# Magnetophonons and the pinning-mode sum rule

A two-dimensional electron crystal in a perpendicular magnetic field has two vibration branches. Pinning gives the lower branch a gap, and the absorption line at that gap has an area fixed by the density, the field and the line frequency. This tutorial derives the branches, the gap and the area, and then evaluates them for a model bilayer-graphene channel at low Landau filling.

## Premises and conventions

SI units are used. Each electron has charge $-e$ with $e>0$ and a parabolic-band mass $m$. The crystal has areal density $n$, a uniform neutralising background, and surroundings of permittivity $\epsilon$ with no gate. The charge in both graphene layers is treated as one sheet that moves together.

The field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$, and the cyclotron frequency is

$$\omega_c=\frac{eB}{m}.$$

The displacement $\mathbf u(\mathbf r,t)$ is small, so restoring forces are linear in it. Wavelengths are long compared with the electron spacing, and the crystal is elastically isotropic with shear modulus $\mu$. Each zero-field branch is kept to its leading power of the wavenumber $q$. Oscillating quantities vary as $e^{-i\omega t}$.

The corresponding Hamiltonian is quadratic in positions and momenta. Its Heisenberg equations are therefore linear and have the same form as Newton's equations, so the classical calculation below gives the frequencies and the linear response of the quantum model too.

## Step 1: the two branches without a magnetic field

Let the wave travel along $x$. The longitudinal displacement is $u_L=u_x$ and the transverse one is $u_T=u_y$.

**Longitudinal branch.** Compression changes the density by $-n\nabla\cdot\mathbf u$, so the sheet acquires the charge density

$$\rho=en\,\nabla\cdot\mathbf u=i\,en\,q\,u_L .$$

Poisson's equation, Fourier transformed in all three directions and evaluated in the plane of the sheet, gives the potential

$$\phi=\rho\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}\,\frac{1}{\epsilon(q^2+k_z^2)}=\frac{\rho}{2\epsilon q}.$$

The force on one electron is $-e(-\nabla\phi)=e\nabla\phi$. Its component along the wave is

$$e\,(iq)\,\frac{i\,en\,u_L}{2\epsilon}=-\frac{ne^2q}{2\epsilon}\,u_L .$$

Setting this equal to $-m\omega_L^2u_L$ gives

$$\omega_L^2=\frac{ne^2q}{2\epsilon m}.$$

**Transverse branch.** A shear wave does not change the density. The elastic force per area is $\mu\nabla^2u_T=-\mu q^2u_T$. Dividing by $n$ gives the force per electron, hence

$$\omega_T^2=\frac{\mu q^2}{nm}.$$

Thus $\omega_L\propto q^{1/2}$ and $\omega_T\propto q$.

## Step 2: the magnetic field couples them

The Lorentz force is $-e\,\dot{\mathbf u}\times\mathbf B=-eB(\dot u_y,-\dot u_x)$. The equations of motion are

$$\ddot u_L=-\omega_L^2u_L-\omega_c\dot u_T,\qquad
\ddot u_T=-\omega_T^2u_T+\omega_c\dot u_L .$$

With the time factor inserted they become

$$\begin{pmatrix}\omega_L^2-\omega^2&-i\omega\omega_c\\ i\omega\omega_c&\omega_T^2-\omega^2\end{pmatrix}\begin{pmatrix}u_L\\u_T\end{pmatrix}=0 .$$

A nonzero solution requires a vanishing determinant:

$$P(\omega^2)=(\omega_L^2-\omega^2)(\omega_T^2-\omega^2)-\omega^2\omega_c^2=0 .$$

This is a quadratic equation in $\omega^2$. At $\omega^2=0$, $P$ is positive. At $\omega^2=\omega_L^2$ and at $\omega^2=\omega_T^2$ it is negative, and for large $\omega^2$ it is positive again. One root therefore lies below both zero-field frequencies and the other above both. Call them $\omega_-$ and $\omega_+$.

The sum and product of the roots can be read from the coefficients:

$$\boxed{\omega_+^2+\omega_-^2=\omega_c^2+\omega_L^2+\omega_T^2,\qquad \omega_+\omega_-=\omega_L\omega_T}$$

Adding or subtracting twice the product gives $(\omega_+\pm\omega_-)^2=\omega_c^2+(\omega_L\pm\omega_T)^2$. Half the difference of the two square roots is $\omega_-$, which can be written without subtraction as

$$\omega_-=\frac{2\omega_L\omega_T}{\sqrt{\omega_c^2+(\omega_L+\omega_T)^2}+\sqrt{\omega_c^2+(\omega_L-\omega_T)^2}} .$$

## Step 3: the soft magnetophonon

As $q\to0$ at fixed $B$, both zero-field frequencies vanish and the denominator tends to $2\omega_c$. Therefore

$$\omega_-\to\frac{\omega_L\omega_T}{\omega_c}
=\frac{m}{eB}\sqrt{\frac{ne^2q}{2\epsilon m}\,\frac{\mu q^2}{nm}}
=\frac1B\sqrt{\frac{\mu}{2\epsilon}}\;q^{3/2}.$$

The mass has cancelled. At fixed $\mu$ the frequency is proportional to $q^{3/2}/B$. The exponent is the sum of $1/2$ from the Coulomb force and $1$ from the shear force.

## Step 4: pinning opens a gap

Model the pinning by a spring of stiffness $K=m\omega_0^2$ that pulls each electron back to its rest position. The spring adds $-m\omega_0^2\mathbf u$ to the force. All results of Step 2 then hold with

$$\omega_L^2\to\omega_L^2+\omega_0^2,\qquad \omega_T^2\to\omega_T^2+\omega_0^2 .$$

At $q=0$ both shifted frequencies equal $\omega_0$. The sum and difference formulas reduce to

$$\omega_+-\omega_-=\omega_c,\qquad \omega_++\omega_-=\sqrt{\omega_c^2+4\omega_0^2},\qquad \omega_+\omega_-=\omega_0^2 .$$

The strong-field limit means $\omega_0/\omega_c\to0$. In this limit $\omega_+/\omega_c\to1$, and the lower frequency approaches the pinning frequency

$$\boxed{\omega_{pk}=\frac{\omega_0^2}{\omega_c}=\frac{K}{eB}}$$

The last form contains no mass: the spring force is balanced by the Lorentz force of a slow drift.

At small nonzero $q$ the strong-field frequency is

$$\omega_-(q)=\omega_{pk}\sqrt{\Big(1+\frac{\omega_L^2}{\omega_0^2}\Big)\Big(1+\frac{\omega_T^2}{\omega_0^2}\Big)} .$$

Since $\omega_L^2\propto q$ and $\omega_T^2\propto q^2$, the pinned branch starts at $\omega_{pk}$ and rises linearly in $q$.

## Step 5: conductivity of the pinned crystal

Apply a uniform field $E$ along $x$, where $E$ is the total field in the plane. The displacement is uniform, so no charge accumulates and no elastic force acts. The equations of motion are

$$(\omega_0^2-\omega^2)u_x-i\omega\omega_cu_y=-\frac{eE}{m},\qquad
i\omega\omega_cu_x+(\omega_0^2-\omega^2)u_y=0 .$$

Eliminating $u_y$ gives

$$u_x=-\frac{eE}{m}\,\frac{\omega_0^2-\omega^2}{(\omega_0^2-\omega^2)^2-\omega^2\omega_c^2}.$$

The current density is $j_x=-ne\dot u_x=i\omega ne\,u_x$. Dividing by $E$ and factorising the denominator by means of its roots yields

$$\sigma_{xx}=-i\omega\frac{ne^2}{m}\,\frac{\omega_0^2-\omega^2}{(\omega^2-\omega_+^2)(\omega^2-\omega_-^2)} .$$

Now split this into partial fractions. At $\omega^2=\omega_-^2$ the coefficient of the fraction is

$$\frac{\omega_0^2-\omega_-^2}{\omega_-^2-\omega_+^2}
=-\frac{\omega_-(\omega_+-\omega_-)}{(\omega_+-\omega_-)(\omega_++\omega_-)}
=-\frac{\omega_-}{\omega_++\omega_-},$$

where $\omega_0^2=\omega_+\omega_-$ was used. The other coefficient follows by exchanging the two roots. Hence

$$\sigma_{xx}=\frac{ne^2}{m}\sum_{s=\pm}a_s\,\frac{i\omega}{\omega^2-\omega_s^2},\qquad a_s=\frac{\omega_s}{\omega_++\omega_-}.$$

## Step 6: the area of the pinning line

Causality requires $\omega\to\omega+i\eta$ with $\eta\to0^+$. Write

$$\frac{i\omega}{\omega^2-\omega_s^2}=\frac i2\left[\frac1{\omega-\omega_s}+\frac1{\omega+\omega_s}\right].$$

The identity $1/(x+i0^+)=\mathcal P(1/x)-i\pi\delta(x)$ gives the real part

$$\mathrm{Re}\,\sigma_{xx}=\frac{\pi ne^2}{2m}\sum_{s=\pm}a_s\big[\delta(\omega-\omega_s)+\delta(\omega+\omega_s)\big].$$

Integrate over positive frequencies with $df=d\omega/2\pi$. The area of each line is

$$S_s=\frac{ne^2}{4m}\,\frac{\omega_s}{\omega_++\omega_-}.$$

The two areas add up to $ne^2/4m$, independent of both the field and the pinning. For the lower line, insert $e/m=\omega_c/B$ and $\omega_-=2\pi f_-$:

$$S_-=\frac{\pi nef_-}{2B}\,\frac{1}{\sqrt{1+4\omega_0^2/\omega_c^2}} .$$

In the strong-field limit the last factor tends to 1 and $f_-$ approaches $f_{pk}=\omega_{pk}/2\pi$. This gives the pinning-mode sum rule:

$$\boxed{\int_{\text{lower line}}\mathrm{Re}\,\sigma_{xx}\,df=\frac{\pi nef_{pk}}{2B}}$$

The integral covers the lower line at positive frequency and leaves out the cyclotron line at $\omega_+$. With the filling factor $\nu=nh/(eB)$, the same area is

$$S=\frac{\pi}{2}\,\nu\,\frac{e^2}{h}\,f_{pk}.$$

Inserting $f_{pk}=K/(2\pi eB)$ gives $S=nK/(4B^2)$. At fixed density and stiffness, the line frequency falls as $1/B$ and its area as $1/B^2$.

## Step 7: reading a density from a broadened line

Suppose the channel consists of regions with equal density but different spring stiffness. Each region responds independently to the same total field $E$. Let $p(f)\,df$ be the fraction of the area whose pinning frequency lies in $df$, with $\int p\,df=1$. The mean current is the area average, so in the strong-field limit

$$\mathrm{Re}\,\sigma_{xx}(f)=\frac{\pi ne}{2B}\,f\,p(f).$$

Integration replaces $f_{pk}$ in the sum rule by the mean pinning frequency $\langle f\rangle=\int f\,p\,df$. Dividing by $f$ before integrating removes the unknown distribution:

$$n=\frac{2B}{\pi e}\int_{\text{lower line}}\frac{\mathrm{Re}\,\sigma_{xx}(f)}{f}\,df .$$

Under these premises the line gives the density of the pinned electrons without a value for the mass or the stiffness.

## Numerical illustration: a model bilayer-graphene channel

Take a density of 5 × 10¹⁰ $\mathrm{cm^{-2}}$ and a field of 14 T. The filling factor is $\nu=$ 0.148.

The model uses an assumed band mass of 0.04 $m_e$, an assumed relative permittivity of 4 and an assumed zero-field pinning frequency $\omega_0/2\pi$ of 100 GHz. The shear modulus is written as $\mu=b\,e^2n^{3/2}/(4\pi\epsilon)$ with an assumed coefficient $b=$ 0.25. The results below belong to this model.

For the waves at nonzero $q$, take a wavelength of 30 µm. Then $q/\sqrt n=$ 0.0094, which meets the long-wavelength premise.

| Quantity | Value |
|---|---|
| Cyclotron frequency $\omega_c/2\pi$ | 9800 GHz |
| Unpinned magnetophonon at the chosen wavelength | 0.0520 GHz |
| Pinning frequency $f_{pk}$ at $q=0$ | 1.02 GHz |
| Pinned magnetophonon at the chosen wavelength | 1.95 GHz |
| Area of the pinning line, $\pi nef_{pk}/(2B)$ | 9170 S Hz |

The magnetophonon entries use the full formula for $\omega_-$ from Step 2, with the shifted frequencies of Step 4 for the pinned case.

The pinned magnetophonon is compared with the unpinned one in the plot of $\omega_-/2\pi$ against $q$, at a fixed density of 5 × 10¹⁰ $\mathrm{cm^{-2}}$, a fixed field of 14 T and the model parameters above. Towards small $q$ the unpinned frequency keeps falling as $q^{3/2}$, while the pinned one levels off at the gap $f_{pk}$.

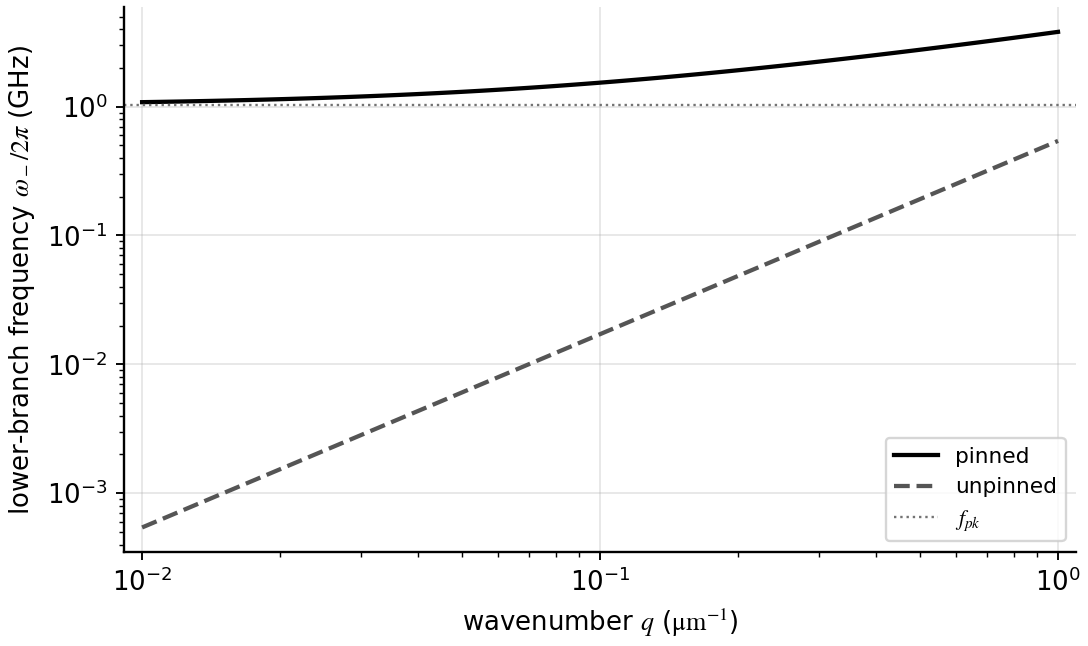

The strong-field limit can be checked against the full area $S_-$ of Step 6. For these inputs $S_-$ is smaller than the sum-rule value by a fraction of 3.1 × 10⁻⁴. A uniform-field measurement on this model channel would therefore show a pinning line at 1.02 GHz with an area of 9170 S Hz.